## Appendix: Crystal anisotropy of the bonding front speed

### Premises and conventions

Two identical cubic (001) wafers of thickness $t$ bond with their crystal axes aligned. A straight front moves steadily at speed $V$ along its in-plane normal $n$, which is [100] or [110]. The distance ahead of the front is $\xi$, primes denote $d/d\xi$, and the gap is $h(\xi)$, so each wafer deflects by $h/2$.

The wafers are thin plates with small deflections, without inertia or external load. The gas is incompressible, with viscosity $\eta$ and slip length $\lambda$ at both faces. The slip length serves as the gap scale. The values of $t$, $\eta$, $\lambda$ and the work of adhesion $W$ per bonded area are the same for both directions.

**Stiffness.** Zero stress normal to the wafer gives the reduced stiffnesses

$$Q_{11}=C_{11}-\frac{C_{12}^2}{C_{11}},\qquad Q_{12}=C_{12}-\frac{C_{12}^2}{C_{11}}.$$

Bending along [100] involves $Q_{100}=Q_{11}$. A uniaxial strain $\varepsilon$ along [110] has cubic-axis components $\varepsilon_{xx}=\varepsilon_{yy}=\varepsilon_{xy}=\varepsilon/2$. Equating its energy density to $Q_{110}\varepsilon^2/2$ gives

$$Q_{110}=\frac{Q_{11}+Q_{12}+2C_{44}}{2}.$$

The bending stiffness per unit width is $D_n=Q_n t^3/12$.

**Flow.** The excess gas pressure is $p=(D_n/2)h''''$. Volume conservation, with no flux at the closed tip, requires

$$-\frac{h^2(h+6\lambda)}{12\eta}\,p'=Vh .$$

Hence

$$h(h+6\lambda)\,h^{(5)}=-\frac{24\eta V}{D_n}.$$

At the tip $h=h'=0$, and far ahead $h''\to0$. The tip curvature defines a bending length $\ell_n$ through $h''(0)=\lambda/\ell_n^2$. With $h=\lambda H(X)$ and $X=\xi/\ell_n$, the problem becomes

$$H(H+6)H^{(5)}=-v,\qquad H(0)=H'(0)=0,\quad H''(0)=1,\quad H''(\infty)=0,$$

where $v=24\eta V\ell_n^5/(D_n\lambda^3)$. This scaled problem contains no crystal parameter. Both fronts are taken to follow the same solution, with the same positive value $v=v_*$. Therefore

$$V_n=\frac{v_*D_n\lambda^3}{24\,\eta\,\ell_n^5}. \tag{A1}$$

### Wrong attempt

**The following argument and its answer are wrong.**

> A stiffer wafer pair drives the gas with a larger pressure gradient, so the front runs faster along the stiffer direction. The bent profile has the same length in both directions, $\ell_{100}=\ell_{110}$. Equation (A1) then gives $V_n\propto D_n$, and
>
> $$\frac{V_{[100]}}{V_{[110]}}=\frac{Q_{100}}{Q_{110}}=\frac{2Q_{11}}{Q_{11}+Q_{12}+2C_{44}}.\qquad\textbf{(wrong)}$$

### The symptom

The work of adhesion gained per unit area of front advance must equal the bending energy taken up at the tip. This is the bending energy that would be released per unit area if the front receded at fixed opening. The two wafers together give

$$W=\frac{D_n\,h''(0)^2}{4}=\frac{D_n\lambda^2}{4\ell_n^4}. \tag{A2}$$

With a common $\ell$, (A2) demands $W_{110}/W_{100}=Q_{110}/Q_{100}$. The attempt thus needs two different works of adhesion whenever the stiffnesses differ, which contradicts the premise of one $W$.

### The faulty line

The fault is $\ell_{100}=\ell_{110}$. A larger pressure gradient along the stiffer direction follows from a fixed profile, but the profile is not fixed. At given $W$ and $\lambda$, (A2) makes the stiffer direction bend over a greater length.

### Mended derivation

Solving (A2) for the bending length gives

$$\ell_n=\left(\frac{D_n\lambda^2}{4W}\right)^{1/4}.$$

Inserted in (A1), this yields

$$V_n=\frac{v_*}{24\eta}\,\lambda^{1/2}(4W)^{5/4}D_n^{-1/4}.$$

The explicit factor $D_n$ is outweighed by $\ell_n^{-5}\propto D_n^{-5/4}$. The common factors cancel in the ratio:

$$\boxed{\frac{V_{[100]}}{V_{[110]}}=\left(\frac{Q_{110}}{Q_{100}}\right)^{1/4}=\left(\frac{Q_{11}+Q_{12}+2C_{44}}{2Q_{11}}\right)^{1/4}}$$

Since $Q_{110}-Q_{100}=C_{44}-(C_{11}-C_{12})/2$, the front is faster along [100] when $2C_{44}>C_{11}-C_{12}$. The faster direction is the more compliant one.

### Size of the error

A model of an aligned InP (001) pair takes the assumed stiffnesses $C_{11}=$ 100 GPa, $C_{12}=$ 55 GPa and $C_{44}=$ 45 GPa. The results belong to this model, not to measured InP. The reduced stiffnesses are $Q_{100}=$ 69.8 GPa and $Q_{110}=$ 92.2 GPa, so [110] is the stiffer direction.

| Quantity | Wrong attempt | Mended result |
|---|---:|---:|
| $V_{[100]}/V_{[110]}$ | 0.756 | 1.07 |
| Advance along [110] while the [100] front advances 50 mm | 66.1 mm | 46.6 mm |

The second row compares two separate straight fronts started together. The wrong speed ratio is 29.5 % too low and reverses the order of the directions. It places the [110] front 19.5 mm too far ahead.

Inserting the bending length from (A2) in (A1) changes the speed ratio from $Q_{100}/Q_{110}$ to $(Q_{110}/Q_{100})^{1/4}$. The plot shows both ratios against $C_{44}$, with $C_{11}=$ 100 GPa and $C_{12}=$ 55 GPa held fixed. They agree only at $C_{44}=$ 22.5 GPa, where both fronts are equally fast, and on either side of it the wrong attempt names the wrong direction as the faster one.

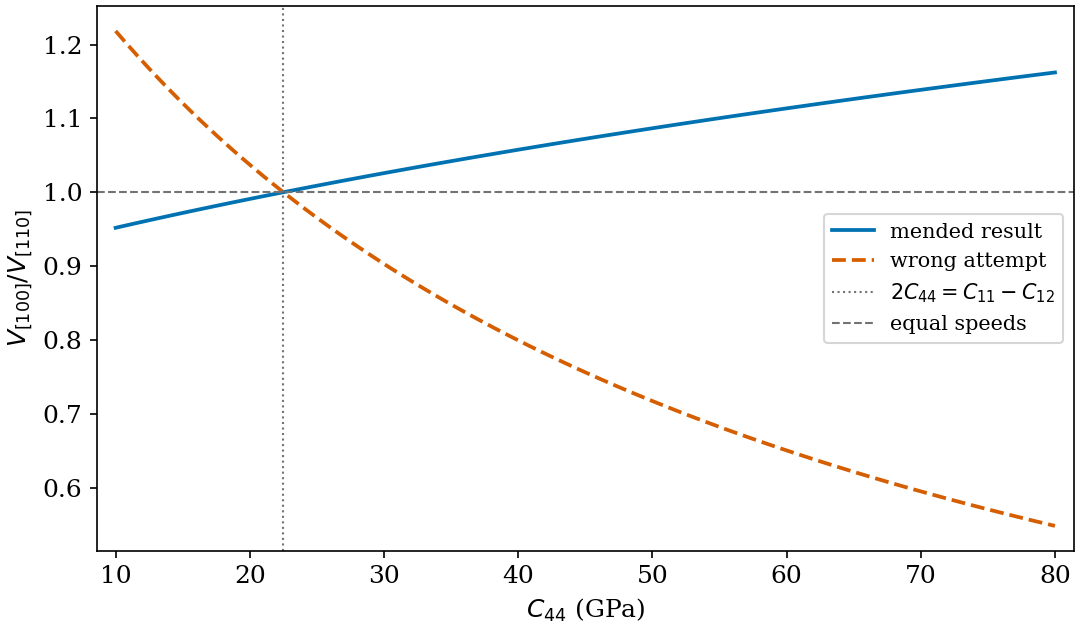

